LONGEST WIRE THROUGH ALL LIVE CELLS OF A WAFER

N cells fill a square grid of n rows and n columns, so N = n². Each cell is dead with probability q and live with probability p = 1 − q, independently of the others, and q is fixed with 0 < q < 1. All live cells are to be joined into one linear array. The claim under comment is that the longest wire, in the best arrangement, has the order of

ℓ = √( ln N / ln(1/q) )

cell pitches. "Of order ℓ" means that two positive constants A and B exist, which may depend on q but not on N, such that the longest wire lies between Aℓ and Bℓ with a probability that tends to 1 as N → ∞.

COMMENT 1, on "longest wire"

Problem 1. State what is minimised and what a wire may cross. Show that the choice between rectilinear and straight wires leaves the order unchanged.

Solution. A linear array is an ordering of the live cells in which each cell is wired to the next. Every ordering has a longest wire. Let L be the smallest value that this longest wire can take over all orderings, and set L = 0 if fewer than two cells are live.

The wires run in layers above or below the cells. They may therefore pass over live cells as well as dead ones, and they are taken to be free of faults. Lengths are counted between cell centres in units of the pitch. A rectilinear wire between cells that differ by Δx columns and Δy rows has the shortest length

d = |Δx| + |Δy|.

A straight wire would have the length e = √(Δx² + Δy²). Squaring d gives d² = e² + 2|Δx||Δy|. Since 0 ≤ 2|Δx||Δy| ≤ Δx² + Δy², it follows that

e ≤ d ≤ √2 e.

The two measures differ by a factor between 1 and √2, which the constants A and B absorb. From here on, d is the length.

COMMENT 2, on "a live cell may sit in a dead patch"

Problem 2. How many cells must be dead for a live cell to have no live partner within distance r? Treat a cell far from the border, one on an edge and one in a corner.

Solution. The cells within distance r form a diamond. In the row at height x above or below the centre, the diamond holds 2(r − x) + 1 cells. The central row holds 2r + 1, and the rows x = 1, ..., r occur twice, so the total is

(2r + 1) + 2 Σ [2(r − x) + 1] = (2r + 1) + 2r² = 1 + 2r(r + 1).

Without the centre, 2r(r + 1) cells remain. A cell far from the border is therefore live and isolated to distance r with probability

p q^(2r(r+1)).

For a cell on an edge, half of the diamond remains. Its rows x = 0, ..., r add up to (r + 1)² cells, so r(r + 2) others must be dead. For a corner cell the rows hold r − x + 1 cells each. They add up to (r + 1)(r + 2)/2, so r(r + 3)/2 others must be dead.

The exponents grow as the area of the patch, r², and this is where the square root in ℓ comes from.

COMMENT 3, on "hence some wire must be long"

Problem 3. Let c be a constant with 0 < c < 1/√2. Prove that L > cℓ with a probability that tends to 1.

Solution. Isolation events of nearby cells share cells and are dependent. Disjoint windows remove this difficulty. Put r = ⌊cℓ⌋ and mark out m = ⌊n/(2r + 1)⌋² disjoint square windows with sides of 2r + 1 cells. The diamond of radius r about the centre of a window lies inside that window, so the m isolation events are independent. The probability that none of them occurs is

(1 − p q^(2r(r+1)))^m ≤ exp(−E), with E = m p q^(2r(r+1)),

because 1 − x ≤ exp(−x).

It remains to show that E grows without bound. Three estimates are needed.

(a) From r ≤ cℓ follows 2r² ln(1/q) ≤ 2c² ln N.

(b) Likewise 2r ln(1/q) ≤ 2c √( ln N · ln(1/q) ).

(c) For x ≥ 1, ⌊x⌋ ≥ x/2. Once n ≥ 2r + 1, which holds for all large N because r grows as √(ln N), this gives m ≥ N / [4(2cℓ + 1)²].

Together they give

ln E ≥ (1 − 2c²) ln N − 2c √( ln N · ln(1/q) ) − 2 ln(2cℓ + 1) + ln(p/4).

Divided by ln N, the right-hand side tends to 1 − 2c², which is positive. Hence E → ∞, and with a probability that tends to 1 some live cell is isolated to distance r.

One gap is left: that cell needs a partner, or no wire is required. The probability of fewer than two live cells is q^N + N p q^(N−1), which tends to 0. With two or more live cells, every cell of the array carries at least one wire. The wire of the isolated cell ends on a live cell at distance r + 1 or more. Therefore L ≥ r + 1 > cℓ, whatever ordering is chosen.

COMMENT 4, on "border cells have fewer neighbours"

Problem 4. A border cell is isolated by fewer dead cells than an inner one. Does the border change the order of the largest isolation distance?

Solution. Let g be the largest distance from a live cell to the live cell nearest to it. Comment 3 proves g > cℓ for each c < 1/√2, with a probability that tends to 1. For the opposite bound take c > 1/√2 and r = ⌈cℓ⌉, and let N be so large that 2r < n − 1. No cell is then within distance r of two opposite borders.

Sort the cells by the number of borders nearer than r.

– No border: at most N cells, each with the full diamond.
– One border: at most 4nr cells, each with at least the half diamond that points away from the border.
– Two borders: at most 4r² cells, each with at least the quarter diamond that points away from both.

The expected number of live cells isolated to distance r is therefore at most

N q^(2r(r+1)) + 4nr q^(r(r+2)) + 4r² q^(r(r+3)/2).

Since r² ln(1/q) ≥ c² ln N, the factor q^(r²) is at most N^(−c²). Dropping the remaining powers of q, which are below 1, leaves the bound

N^(1−2c²) + 4r N^(1/2−c²) + 4r² N^(−c²/2).

All three exponents of N are negative, and r grows more slowly than any positive power of N. The sum tends to 0. By Markov's inequality, the probability that any live cell is isolated to distance r tends to 0 as well.

So g/ℓ tends to 1/√2 in probability. The inner cells and the edge cells reach this threshold at the same c, because the edge has √N times fewer cells but needs half as many dead neighbours. The border leaves the order as it is.

COMMENT 5, on "no wire need be longer"

Problem 5. A bound on g does not yet give an ordering with short wires. Construct one, and bound its longest wire.

Solution. Put b = ⌈√2 ℓ⌉ and let N be so large that b ≤ n. Cut the columns into k = ⌊n/b⌋ strips. The first k − 1 strips are b wide, and the last takes what is left, which is between b and 2b − 1. Cut the rows in the same way. This gives k² ≤ N/b² blocks, each with at least b² cells.

A given block is entirely dead with probability at most q^(b²). From b² ≥ 2 ln N / ln(1/q) follows q^(b²) ≤ N^(−2). The probability that some block is entirely dead is at most the sum over blocks,

(N/b²) N^(−2) = 1/(N b²),

which tends to 0.

Suppose now that every block holds a live cell. Walk through the blocks in a snake: the first row of blocks from left to right, the second from right to left, and so on. Successive blocks share a full side. In each block, visit all its live cells in any order, then step to the next block.

Let w be the largest side of a block. Two cells of one block are at most 2(w − 1) apart. Two cells in successive blocks differ by at most 2w − 1 along the direction of the step and by at most w − 1 across it. Hence

L ≤ 3w − 2.

With w ≤ 2b − 1 this becomes L ≤ 6b − 5, and b < √2 ℓ + 1 turns it into L < 6√2 ℓ + 1. If b divides n, all blocks can be given the side b, and L ≤ 3b − 2.

COMMENT 6, on "the wires fit"

Problem 6. Short wires might still pile up over one cell. Bound the number of wires that pass over or end at any given cell in the ordering of Comment 5.

Solution. Route each wire inside the smallest rectangle that contains its two end cells. For two cells of one block, this rectangle lies in the block. For cells of successive blocks, it lies in the union of the two, because they share a full side. A wire therefore touches a block just when one of its ends lies there.

The snake visits the live cells of a block one after another. If there are s of them, s − 1 wires stay within the block, and at most two more lead in and out. That makes at most s + 1 ≤ w² + 1 wires over the whole block, and so over any cell in it.

Since w is of order ℓ, a number of tracks per cell of order ℓ² = ln N / ln(1/q) suffices.

COMMENT 7, on "with fixed probability q"

Problem 7. Put the bounds together, and show where the fixed value of q enters. By what factor must the exponent of N grow to double ℓ?

Solution. Comment 3 with c = 1/2 and Comment 5 give, with a probability that tends to 1,

ℓ/2 < L < 6√2 ℓ + 1.

For fixed q, ℓ → ∞ as N → ∞. The added 1 is then below ℓ for all large N, and L is of order ℓ, as claimed.

If q were allowed to fall with N, this last step could fail. For q = N^(−2) the scale is ℓ = 1/√2 for every N, so ℓ no longer grows, and the added 1 stays above ℓ.

Solving the definition of ℓ for N gives N = (1/q)^(ℓ²). Doubling ℓ at the same q multiplies the exponent by 4, so N must rise to N⁴.

COMMENT 8, on "apply it": the upper bound for an interposer

Problem 8. A silicon interposer carries N = 400 chiplet sites in 20 rows and 20 columns. Each site is dead with probability q = 0.05, independently. Evaluate ℓ, and find a wire length that suffices with high probability.

Solution. The scale is ℓ = √(ln 400 / ln(1/0.05)) = 1.41 pitches. Here 1/q equals n, so ln N is twice ln(1/q), and ℓ = √2.

The block side of Comment 5 is then b = √2 ℓ = 2, which divides n. The interposer splits into 100 blocks of 2 × 2 sites. The probability that some block is entirely dead is at most

(N/4) q⁴ = 6.25 × 10⁻⁴.

Outside this event the snake works, and L ≤ 3b − 2 = 4 pitches. By Comment 6, at most b² + 1 = 5 wires touch any one site.

COMMENT 9, on "isolated cells force the length" at this size

Problem 9. Does isolation also supply a useful lower bound for this interposer? Find the expected number of live sites without a live neighbour at distance 1.

Solution. An inner site has four neighbours, an edge site three and a corner site two. The expected numbers of isolated live sites are

inner sites: p (n − 2)² q⁴ = 0.00192
edge sites: 4p (n − 2) q³ = 0.00855
corner sites: 4p q² = 0.00950
all sites: 0.0200

By Markov's inequality, an isolated live site is present with a probability of at most 0.0200. Isolation therefore gives no lower bound above 1 pitch that would hold with high probability here. The four corners contribute the largest part. The asymptotic lower bound agrees with this: ℓ/√2 is 1 pitch.

COMMENT 10, on a lower bound that isolation misses

Problem 10. Colour the sites like a chessboard. Use the colours to bound from below the probability that the interposer needs a wire of 2 pitches or more.

Solution. A wire of length 1 joins sites of opposite colour. If all wires have length 1, the colours alternate along the array, and the numbers of live sites of the two colours differ by at most 1. If they differ by 2 or more, some wire joins two sites of one colour. Its length is even and not zero, so L ≥ 2.

Since n is even, each colour has N/2 sites. Let X and Y be the numbers of dead sites of the two colours. The live numbers differ by |X − Y|. Both X and Y are binomial with N/2 trials and probability q, and they are independent. The characteristic function of X − Y is

φ(θ) = [(p + q e^(iθ))(p + q e^(−iθ))]^(N/2) = [1 − 2pq(1 − cos θ)]^(N/2),

where p² + q² = 1 − 2pq was used. The probability of X − Y = k is the Fourier coefficient (1/2π) ∫ φ(θ) e^(−ikθ) dθ over −π < θ < π. Adding k = −1, 0 and 1 gives the factor 1 + 2 cos θ, and the integrand is even, so

P(|X − Y| ≤ 1) = (1/π) ∫₀^π (1 + 2 cos θ) [1 − 2pq(1 − cos θ)]^(N/2) dθ = 0.271.

Hence L ≥ 2 with a probability of at least 0.729. This exceeds the bound on the probability of an isolated site in Comment 9. For this interposer, the imbalance of the colours makes a wire of 2 pitches necessary more often than isolation does.

The comparison of colour imbalance with isolation is plotted against q, with the array held at N = 400 sites in 20 rows and 20 columns; the vertical line marks the interposer's q = 0.05. Over the whole range shown, the probability that the live numbers differ by 2 or more lies above the bound on the probability of an isolated live site. It rises steeply already at small q, where the isolation bound stays close to zero.

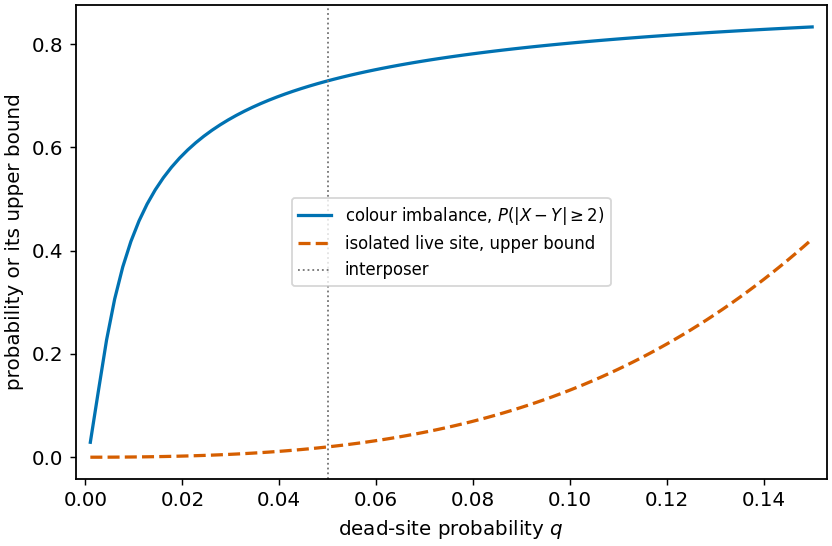

COMMENT 11, on the answer in millimetres

Problem 11. Combine Comments 8 and 10 for an assumed site pitch of 2 mm. To what number of sites would the interposer have to grow, at the same q, to double ℓ?

Solution. The bound L ≤ 4 fails with a probability of at most 6.25 × 10⁻⁴, and the bound L ≥ 2 with a probability of at most 0.271. Both hold together with a probability of at least

1 − 0.271 − 6.25 × 10⁻⁴ = 0.728.

With at least this probability, the smallest possible longest wire is 2, 3 or 4 pitches, which is between 4 mm and 8 mm in the model. The upper limit taken alone, 8 mm, holds with a probability of at least 0.99938.

By Comment 7, doubling ℓ from 1.41 to 2.83 pitches would take N⁴ = 2.56 × 10¹⁰ sites. The scale of the longest wire depends on the number of sites through the square root of a logarithm, and this is what the result says about growing the array at a fixed failure probability.